## Pull-off stress of a rigid template from a thin cured resist

A flat template is lifted along its normal from a cured resist film of thickness $t$. Let $E$ and $\nu$ be the Young modulus and Poisson ratio of the resist, and $\Gamma$ the energy needed to separate unit area of the template–resist interface. In the thin-film limit, separation starts at the mean tensile stress

$$\sigma_c=\sqrt{\frac{2M\Gamma}{t}},\qquad M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .$$

The derivation finds the uniform state under the template, bounds the width of the edge zone, computes the energy released at the edge, and equates it to $\Gamma$.

### 1. Premises and conventions

1. The resist is homogeneous, isotropic and linearly elastic, with $0<\nu<1/2$. Strains are small, body forces are absent, and the film is free of stress before lifting.
2. The substrate is rigid and the film stays bonded to it.
3. The template is rigid and flat. It moves by $\delta$ along the normal, without tilt, and the bonded resist surface moves with it without sliding.
4. The film continues beyond the edge of the template by a distance much larger than $t$. Its surface there, and wherever the template has detached, is free of traction.
5. The outline of the field is smooth. Its width and its radius of curvature are much larger than $t$ and than the length $\ell$ found in Section 3, so each piece of edge is treated as straight and in plane strain.
6. Separation follows the interface and obeys the Griffith condition: the edge moves inward when the energy released per unit detached area reaches the constant $\Gamma$.

The axis $z$ points from the substrate ($z=0$) to the template ($z=t$), $x$ runs across the edge and $y$ along it. Tension is positive. Repeated indices are summed over $x$ and $z$, and $\partial_j$ is the derivative along axis $j$. The Lamé constants are

$$\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)} .$$

### 2. The uniform state under the template

Consider the displacement

$$u^0_x=0,\qquad u^0_z=\frac{\delta z}{t}.$$

It vanishes on the substrate and equals $\delta$ along the normal on the template, so it meets both bonded conditions. Its one nonzero strain is $\varepsilon_{zz}=\delta/t$. Hooke's law gives

$$\sigma_{zz}=(\lambda+2\mu)\frac{\delta}{t},\qquad \sigma_{xx}=\sigma_{yy}=\lambda\frac{\delta}{t}.$$

These stresses are constant, so equilibrium holds. The normal modulus follows by adding the Lamé constants over a common denominator:

$$\lambda+2\mu=\frac{E\nu+E(1-2\nu)}{(1+\nu)(1-2\nu)}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}=M .$$

The modulus is $M$, not $E$, because the bonded faces prevent lateral contraction. The energy stored per unit area is the work done by the normal stress:

$$w=\int_0^{\delta}\frac{M\delta'}{t}\,d\delta'=\frac{M\delta^2}{2t}. \tag{1}$$

### 3. Width of the edge zone

Take first a long strip-shaped field, $|x|<L/2$. Write the true displacement under the template as $u=u^0+v$. Both $u$ and $u^0$ satisfy the bonded conditions, so $v=0$ at $z=0$ and at $z=t$. Both satisfy equilibrium, so $v$ obeys the Navier equation

$$\mu\,\partial_j\partial_j v_i+(\lambda+\mu)\,\partial_i(\partial_k v_k)=0 .$$

Define

$$P_{ij}=\mu\,\partial_j v_i+(\lambda+\mu)\,\delta_{ij}\,\partial_k v_k,\qquad
q=P_{ij}\,\partial_j v_i=\mu\,\partial_j v_i\,\partial_j v_i+(\lambda+\mu)(\partial_k v_k)^2 ,$$

where $\delta_{ij}$ is the Kronecker symbol. The Navier equation is then $\partial_jP_{ij}=0$. Since $\lambda+\mu>0$, $q$ is nonnegative. Let $H(s)$ be the integral of $q$ over $|x|<s$, $0<z<t$. Because $q=\partial_j(v_iP_{ij})$ and $v$ vanishes on both faces, the divergence theorem leaves the two vertical sections:

$$H(s)=\int_0^t\left[v_iP_{ix}\right]_{x=-s}^{x=s}dz .$$

Three inequalities bound the right-hand side.

- A function that vanishes at $z=0$ and $z=t$ satisfies the Poincaré inequality $\int v_iv_i\,dz\le (t/\pi)^2\int \partial_zv_i\,\partial_zv_i\,dz$.
- The definition of $q$ gives $\partial_zv_i\,\partial_zv_i\le q/\mu$.
- The linear map from the four components $\partial_jv_i$ to $P_{ij}$ is symmetric and positive. Its largest eigenvalue, reached for $\partial_xv_x=\partial_zv_z$ with the other components zero, is $\Lambda=\mu+2(\lambda+\mu)$. Hence $P_{ij}P_{ij}\le\Lambda q$.

The Cauchy–Schwarz inequality on each section combines them into

$$H(s)\le \ell\,\frac{dH}{ds},\qquad
\ell=\frac{t}{\pi}\sqrt{\frac{\Lambda}{\mu}}=\frac{t}{\pi}\sqrt{\frac{3-2\nu}{1-2\nu}} . \tag{2}$$

The last form uses $(\lambda+\mu)/\mu=1/(1-2\nu)$. Integrating (2) from $s$ to $L/2$ gives

$$H(s)\le H(L/2)\,e^{-(L/2-s)/\ell}. \tag{3}$$

The prefactor grows at most in proportion to $L$ for wide fields. To see this, compare $u$ with a trial displacement that equals $u^0$ under the template and is reduced linearly to zero over a width $t$ outside it. By the minimum-energy theorem the strain energy of $u$ does not exceed that of the trial field, which grows linearly with $L$. Korn's inequality, applied to rectangles of film clamped at the substrate and of length between $t$ and $2t$, then bounds the squared gradients by the strain energy with a constant independent of $L$.

The disturbance at the centre therefore vanishes as $L/\ell\to\infty$. Equation (2) also shows why the film has to be compressible: the bound $\ell$ grows without limit as $\nu\to1/2$, and the condition $\ell\ll L$ then fails at any fixed $L$.

### 4. Energy released at the edge

Let $W=\tfrac12\sigma_{ij}\varepsilon_{ij}$ be the strain energy density. For a homogeneous linear material,

$$\partial_xW=\sigma_{ij}\,\partial_j\partial_xu_i=\partial_j(\sigma_{ij}\,\partial_xu_i),$$

where the second equality uses equilibrium, $\partial_j\sigma_{ij}=0$. Hence the integral

$$J=\int\left(Wn_x-\sigma_{ij}n_j\,\partial_xu_i\right)ds \tag{4}$$

vanishes on a closed contour that encloses no singular point. Here $n$ is the outward normal and $ds$ the element of length.

Consider the left edge, $x=-L/2$, where the film is free on the left and bonded on the right. By Rice's theorem for an elastic body, $J$ on a small contour around the edge, running through the film from the free surface to the bonded surface, is the energy $G$ released per unit area when the edge moves in the direction $+x$. Path independence allows this contour to be replaced by a large one, provided that the flat surfaces contribute nothing. They do not:

- On all horizontal surfaces $n_x=0$, so the term with $W$ vanishes.
- On the substrate and on the bonded template face the displacement is constant, so $\partial_xu_i=0$.
- On the free surface the traction $\sigma_{ij}n_j$ is zero.

Two vertical sections remain. Far to the left of the edge, the finite strain energy and Korn's inequality make the squared displacement gradient integrable over the unbounded film. Sections can therefore be chosen along which its integral tends to zero, and their contribution to $J$ tends to zero.

The other section is taken near the centre of the field, within $|x|<t$. By (3), it can be chosen so that the integral of the squared gradient of $v$ along it tends to zero as $L/\ell\to\infty$. There $u$ tends to $u^0$, for which $\partial_xu^0_i=0$ and $W=\tfrac12M(\delta/t)^2$. With $n_x=1$,

$$G=\frac12M\left(\frac{\delta}{t}\right)^2t=\frac{M\delta^2}{2t}. \tag{5}$$

This equals the energy $w$ stored per unit area in (1). The singular stress at the edge did not have to be calculated, and no initial flaw was introduced: the free film outside the template plays the part of the detached surface.

### 5. From displacement to mean stress

Let $U'$ be the strain energy of the strip field per unit length along $y$. At fixed $\delta$ the template does no work during detachment, so the released energy comes from the film and $dU'/dL=G$. By (3), the difference between $G$ and its limit (5) decays exponentially with $L$, apart from a power of $L$. Its integral over $L$ converges, which gives for wide fields

$$U'=\frac{M\delta^2}{2t}L+c\,M\delta^2 .$$

The factor $c$ is dimensionless and depends on $\nu$ alone, since $M\delta^2$ already has the dimension of energy per length. Clapeyron's theorem for a linear body states that the force $F'$ per unit length satisfies $F'\delta=2U'$. The mean stress is therefore

$$\sigma=\frac{F'}{L}=\frac{M\delta}{t}\left(1+\frac{2ct}{L}\right)\longrightarrow\frac{M\delta}{t}\qquad (t/L\to0). \tag{6}$$

Under premise 5 the same limit holds for a field of area $A$ with a smooth outline, with $\sigma=F/A$ and $F$ the total force.

### 6. The pull-off stress

Equation (6) gives $\delta=\sigma t/M$. Inserting this in (5),

$$G=\frac{M}{2t}\left(\frac{\sigma t}{M}\right)^2=\frac{\sigma^2t}{2M}. \tag{7}$$

The Griffith condition $G=\Gamma$ yields

$$\boxed{\;\sigma_c=\sqrt{\frac{2M\Gamma}{t}}\;},\qquad
\delta_c=\frac{\sigma_ct}{M}=\sqrt{\frac{2\Gamma t}{M}},\qquad
F_c=A\,\sigma_c . \tag{8}$$

The stress does not contain the field area, whereas the force is proportional to it. At fixed $M$ and $\Gamma$, a film four times thinner needs twice the stress and half the lift.

### 7. Effect of the loading device

Suppose the template is pulled through a spring of stiffness $k$ whose far end is displaced by $\Delta$. The film acts as a spring of stiffness $MA/t$ in series with it, so the force and the total elastic energy are

$$F=\frac{\Delta}{1/k+t/(MA)},\qquad U_{\rm tot}=\frac{\Delta^2}{2\left[1/k+t/(MA)\right]} .$$

At fixed $\Delta$, the energy released per unit detached area is

$$G=\frac{\partial U_{\rm tot}}{\partial A}=\frac{F^2t}{2MA^2}=\frac{\sigma^2t}{2M},$$

which is (7) again. The onset stress is thus independent of $k$. What happens next does depend on it. Writing $G$ in terms of $\Delta$ and differentiating,

$$G=\frac{\Delta^2t}{2M\,(A/k+t/M)^2},\qquad
\frac{\partial G}{\partial A}=-\frac{\Delta^2t}{Mk\,(A/k+t/M)^3}<0 .$$

As the bonded area shrinks, $G$ rises above $\Gamma$. With a spring of finite stiffness, detachment therefore continues at fixed $\Delta$ as long as the remaining field satisfies premise 5. For $k\to\infty$ the derivative vanishes and $G$ stays equal to $\Gamma$.

### 8. A nickel face of finite stiffness

The rigidity premise can be tested for a template whose face is a nickel film of thickness $h$ on a rigid backing. Let the film be a single crystal with a cube axis along $z$, and let $h$ be much smaller than the field width. Lateral strain is again zero far from the edge, so the normal modulus of the nickel is its elastic constant $C_{11}$. Resist and nickel carry the same normal stress, and the stored energy per unit area is

$$w=\frac{\sigma^2}{2}\left(\frac{t}{M}+\frac{h}{C_{11}}\right).$$

Consider a detachment front that has moved inward from the edge by much more than $t$ and $h$. When it advances at fixed displacement of the backing, the disturbed zone around it moves along unchanged, while an equal area of uniformly strained layers becomes relaxed. The energy released per unit area is thus $w$, and the stress that advances the front is

$$\sigma_{\rm Ni}=\sqrt{\frac{2\Gamma}{t/M+h/C_{11}}}=\frac{\sigma_c}{\sqrt{1+h/h^*}},\qquad h^*=\frac{tC_{11}}{M}. \tag{9}$$

The rigid result returns for $h\ll h^*$. At $h=h^*$ the nickel stores as much energy as the resist, and the stress is lower than $\sigma_c$ by the factor $\sqrt2$.

### 9. Numerical illustration: epoxy resist under a nickel template

The resist thickness is $t=$ 100 nm. The epoxy is a model material with assumed $E=$ 3 GPa, assumed $\nu=$ 0.35 and assumed $\Gamma=$ 0.05 J/m². The field is a disc of assumed diameter 100 µm. The nickel face has an assumed thickness $h=$ 200 nm on a rigid backing. For nickel, $C_{11}=$ 248.1 GPa at room temperature (compiled value, D. N. Blaschke).

**Modulus and edge zone.** The definition of $M$ gives 4.81 GPa. Equation (2) gives $\ell=$ 88.1 nm, which is less than one hundredth of the field diameter, as is $t$.

**Rigid template.** Equation (8) gives

- pull-off stress $\sigma_c=$ 69.4 MPa,
- lift at onset $\delta_c=$ 1.44 nm, a strain of 1.44 %,
- pull-off force $F_c=$ 0.545 N.

A disc of twice the diameter would need four times this force at the same stress.

**Nickel face.** Equation (9) gives $h^*=$ 5.15 µm. For the assumed film, $\sigma_{\rm Ni}=$ 68.1 MPa, which is 1.9 % below the rigid value. A nickel layer thicker than $h^*$, still thin compared with the field, would store more energy than the resist, and the rigid formula would then overstate the stress in (9) by more than the factor $\sqrt2$.

Equation (9) is plotted here against the resist thickness $t$ for nickel faces of $h=$ 200 nm and 2 µm, together with the rigid result (8), at fixed $M=$ 4.81 GPa and $\Gamma=$ 0.05 J/m². The rigid stress follows a straight line of slope $-1/2$ on the logarithmic axes. The nickel curves approach it for thick resist and fall below it for thin resist, the thicker face more strongly.

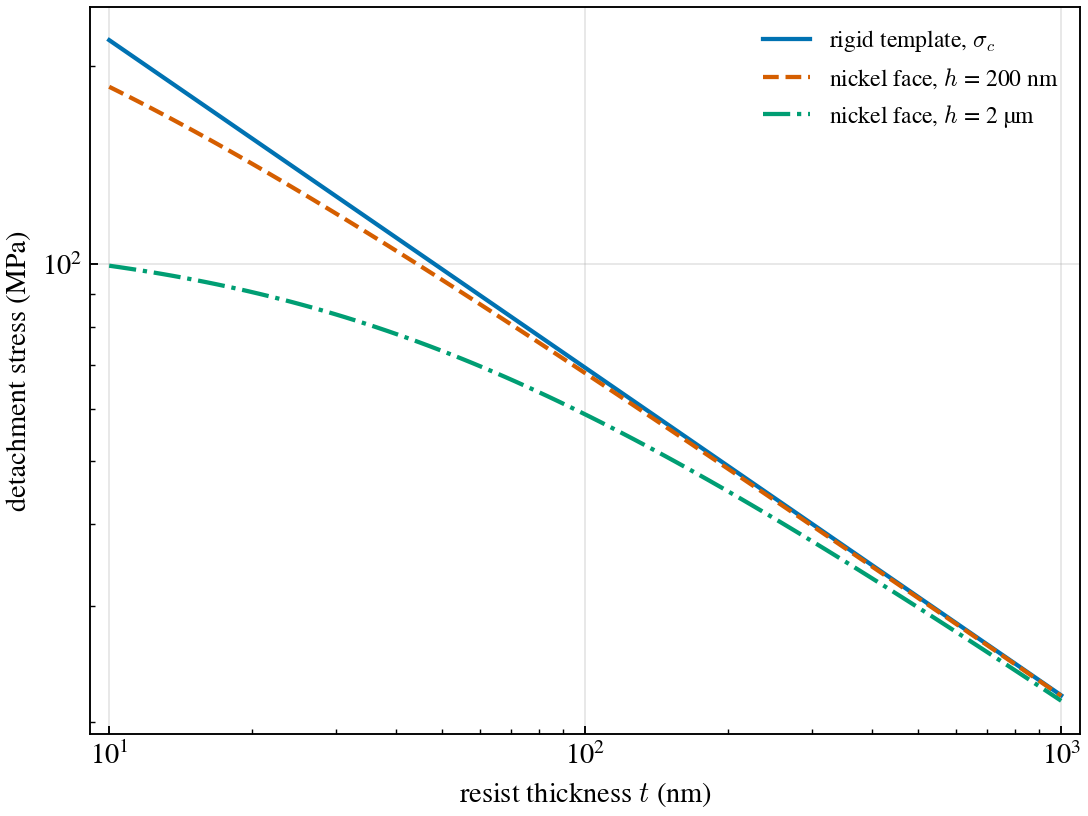

These stresses, lifts and forces belong to the model with the assumed resist modulus, Poisson ratio and interface energy.